# How much phase noise does a 5 GHz FinFET inverter ring get from white noise?

## Question

I am sizing a ring oscillator of 9 identical CMOS inverters in a FinFET model technology and want its phase noise from white noise sources.

Operating data:

- supply $V_{DD}$ = 0.7 V, oscillation frequency $f_0$ = 5 GHz, temperature $T$ = 300 K
- switching current $I$ = 0.5 mA, the same for pull-up and pull-down
- each inverter switches when its input crosses $V_{DD}/2$

Assumed device parameters:

- threshold voltage magnitude $V_t$ = 0.36 V for both transistor types
- channel-noise factors $\gamma_N$ = 1.0 and $\gamma_P$ = 1.2

I would like to know:

1. What are the stage delay and the load capacitance per node?
2. What is the rms period jitter?
3. What is the phase noise $\mathcal L(f)$ at an offset $f$ = 1 MHz?
4. Does it help to use 15 stages instead, at the same $f_0$ and $I$?
5. What current and supply power would bring the phase noise at this offset to −90 dBc/Hz, at the same $f_0$ and $V_{DD}$?

## Answer

The plan is to find the timing error of one transition, add the errors around the ring to get the period jitter, and convert that jitter into a phase spectrum.

### Model and conventions

- When the input of an inverter crosses $V_{DD}/2$, one transistor turns on with its gate drive at the full supply, and the other turns off. The conducting transistor delivers a constant current $I$ to the load $C$ until the output reaches $V_{DD}/2$.
- The transistors follow the square law in saturation.
- Before its next transition, each output has settled at a supply rail and is in thermal equilibrium.
- The supply is noiseless, and the noise sources are white and mutually independent. Timing errors are kept to first order in the noise.
- The channel noise current has the one-sided spectral density $4kT\gamma g_m$. This defines $\gamma$ relative to the transconductance $g_m$ during switching.
- $\mathcal L(f)$ is half the one-sided spectral density of the phase, which equals its two-sided density.

The assumed threshold is consistent with saturation. The gate overdrive is $V_{DD}-V_t$ = 0.340 V, while the drain-source voltage magnitude falls from 0.7 V to 0.350 V during the delay. It therefore stays above the overdrive.

### 1. Delay and load

The output moves by $V_{DD}/2$ at the slope $I/C$, so

$$t_d=\frac{C V_{DD}}{2I}.$$

A transition must travel around the ring twice to restore the original state. One period thus contains $M$ falling and $M$ rising transitions:

$$T_0=\frac1{f_0}=2Mt_d=\frac{M C V_{DD}}{I}.$$

With $T_0$ = 200 ps, the delay is

$t_d = T_0/(2M)$ = 200 ps / (2 × 9) = **11.1 ps**,

and the load is

$C = 2It_d/V_{DD}$ = 2 × 0.5 mA × 11.1 ps / 0.7 V = **15.9 fF**.

### 2. Period jitter

**Channel noise during the ramp.** Consider a falling output. The noise current $i_n$ of the NMOS transistor adds a voltage error

$$\delta v=\frac1C\int_0^{t_d} i_n(t)\,dt .$$

A one-sided density $4kT\gamma_N g_m$ corresponds to the autocorrelation $2kT\gamma_N g_m\,\delta(t-t')$. The double time integral then gives

$$\langle\delta v^2\rangle=\frac{2kT\gamma_N g_m t_d}{C^2}.$$

A voltage error shifts the crossing time by $\delta v$ divided by the slope $I/C$. The timing variance is therefore $2kT\gamma_N g_m t_d/I^2$.

The square law $I=\tfrac{\beta}{2}(V_{GS}-V_t)^2$, evaluated at $V_{GS}=V_{DD}$, gives

$$g_m=\frac{2I}{V_{DD}-V_t},$$

and hence

$$\sigma_N^2=\frac{4kT\gamma_N t_d}{I(V_{DD}-V_t)}.$$

A rising output has the same expression with $\gamma_P$ in place of $\gamma_N$.

**Noise stored on the node.** Before the ramp starts, the output is connected to a rail through the other transistor, which carries no mean current. Equipartition, $\tfrac12 C\langle v^2\rangle=\tfrac12kT$, gives a voltage variance $kT/C$. Turning that transistor off leaves the momentary deviation on the capacitor as an error in the starting voltage. Division by the squared slope gives

$$\sigma_C^2=\frac{kT}{C}\frac{C^2}{I^2}=\frac{kTC}{I^2}=\frac{2kTt_d}{IV_{DD}},$$

where the last step uses $C=2It_d/V_{DD}$. This term occurs in both falling and rising transitions.

The numbers per transition are:

| Source | Timing variance |
|---|---|
| NMOS channel, falling output | 1080 fs² |
| PMOS channel, rising output | 1300 fs² |
| Stored node noise, either direction | 263 fs² |

For a rising transition, the two sources together correspond to an rms voltage error of 1.25 mV at the crossing. This is less than one hundredth of the 350 mV swing to the switching point.

**Sum around the ring.** The errors come from different devices or from separate time intervals, so their variances add:

$$\sigma_T^2=M\left(\sigma_N^2+\sigma_P^2+2\sigma_C^2\right)
=\frac{4kTMt_d}{I}\left[\frac{\gamma_N+\gamma_P}{V_{DD}-V_t}+\frac1{V_{DD}}\right].$$

Because $Mt_d=1/(2f_0)$,

$$\sigma_T^2=\frac{2kT}{If_0}\left[\frac{\gamma_N+\gamma_P}{V_{DD}-V_t}+\frac1{V_{DD}}\right].$$

The two factors are

- $2kT/I$ = 1.66 × 10⁻¹⁷ V s,
- bracket = (1.0 + 1.2) / 0.340 V + 1 / 0.7 V = 7.90 V⁻¹.

Their product is a time. Division by $f_0$ gives $\sigma_T^2$ = 2.62 × 10⁴ fs², so the rms period jitter is

$\sigma_T$ = **162 fs**.

### 3. Phase noise

A period that is too long by $\delta T_k$ changes the phase by $-2\pi f_0\,\delta T_k$. These phase steps are independent from period to period, and each has variance $(2\pi f_0)^2\sigma_T^2$.

A sequence of independent steps taken once per period has a flat two-sided density equal to its variance times $T_0$:

$$S_{\Delta\phi}=\frac{(2\pi f_0)^2\sigma_T^2}{f_0}.$$

The steps are differences between successive phases. Taking a difference multiplies the phase spectrum by

$$\left|1-e^{-2\pi i f/f_0}\right|^2=4\sin^2\!\left(\frac{\pi f}{f_0}\right).$$

Dividing by this factor defines the spectrum of the accumulated phase for $0<f<f_0/2$:

$$S_\phi(f)=\frac{\pi^2 f_0\sigma_T^2}{\sin^2(\pi f/f_0)} .$$

For $f\ll f_0$, the sine can be replaced by its argument. At the offset requested here, this changes the result by less than one part in a million. Thus

$$\mathcal L(f)=\frac{f_0^3\sigma_T^2}{f^2},$$

and insertion of the period variance gives the required formula:

$$\boxed{\mathcal L(f)=\frac{2kT}{I}\left[\frac{\gamma_N+\gamma_P}{V_{DD}-V_t}+\frac1{V_{DD}}\right]\left(\frac{f_0}{f}\right)^2}$$

The units are (V s)(V⁻¹) = s = Hz⁻¹, as required for a phase density with the radian counted as dimensionless.

Here $f_0/f$ = 5 GHz / 1 MHz = 5000. Therefore

$\mathcal L$ = 1.66 × 10⁻¹⁷ V s × 7.90 V⁻¹ × (5000)² = 3.27 × 10⁻⁹ Hz⁻¹.

In decibels, $10\log_{10}(\mathcal L\times 1\ \mathrm{Hz})$ gives

$\mathcal L$(1 MHz) = **-84.9 dBc/Hz**.

The terms in the bracket also show where the phase noise comes from:

| Source | Term in bracket | Share of $\mathcal L$ |
|---|---|---|
| NMOS channels | 2.94 V⁻¹ | 37.2 % |
| PMOS channels | 3.53 V⁻¹ | 44.7 % |
| Stored node noise | 1.43 V⁻¹ | 18.1 % |

### 4. Changing the number of stages

Going from 9 to 15 stages does not change the phase noise in this model, provided $f_0$, $I$, the voltages and the noise factors stay fixed.

To keep the frequency, the delay must shrink to 6.67 ps. At the same current, this requires a load of 9.52 fF per node. Each transition then has a smaller timing variance, proportional to $t_d$, but the number of transitions per period grows in proportion to $M$. The product $Mt_d=1/(2f_0)$ stays the same, so $\sigma_T$ remains 162 fs and $\mathcal L$ remains -84.9 dBc/Hz.

The supply power does not change either. Each of the $M$ nodes draws a charge $CV_{DD}$ from the supply once per period, so the mean supply current is

$$I_{\text{supply}}=MCV_{DD}f_0=I.$$

The power is $IV_{DD}$ = 0.5 mA × 0.7 V = 0.350 mW for either ring.

### 5. Current for −90 dBc/Hz

The target corresponds to $\mathcal L_{\text{target}}$ = 1.00 × 10⁻⁹ Hz⁻¹. At fixed voltages, frequency and temperature, $\mathcal L$ is inversely proportional to $I$. Hence

$$I_{\text{new}}=I\,\frac{\mathcal L(f)}{\mathcal L_{\text{target}}},$$

which gives

$I_{\text{new}}$ = 0.5 mA × (3.27 × 10⁻⁹ Hz⁻¹) / (1.00 × 10⁻⁹ Hz⁻¹) = **1.64 mA**.

The corresponding supply power is $I_{\text{new}}V_{DD}$ = **1.15 mW**.

The load must grow by the same factor as the current to keep $f_0=I/(MCV_{DD})$ fixed. For the 9-stage ring, it becomes 51.9 fF per node. The transistor strength $\beta$ must also grow by this factor, which supplies the larger current at the same gate overdrive.

The switching current $I$ is varied in the plot of the phase noise at an offset of 1 MHz, with $f_0$ = 5 GHz, $V_{DD}$ = 0.7 V, $T$ = 300 K, $V_t$ and the noise factors held fixed. The curve falls steeply at small currents and flattens at larger ones, so each further decibel costs more current. It meets the target of −90 dBc/Hz at 1.64 mA.

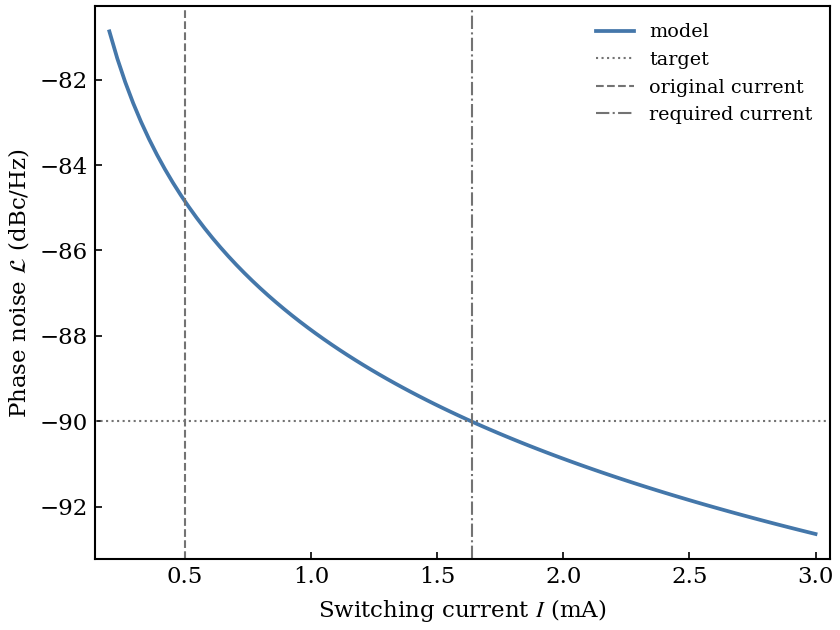

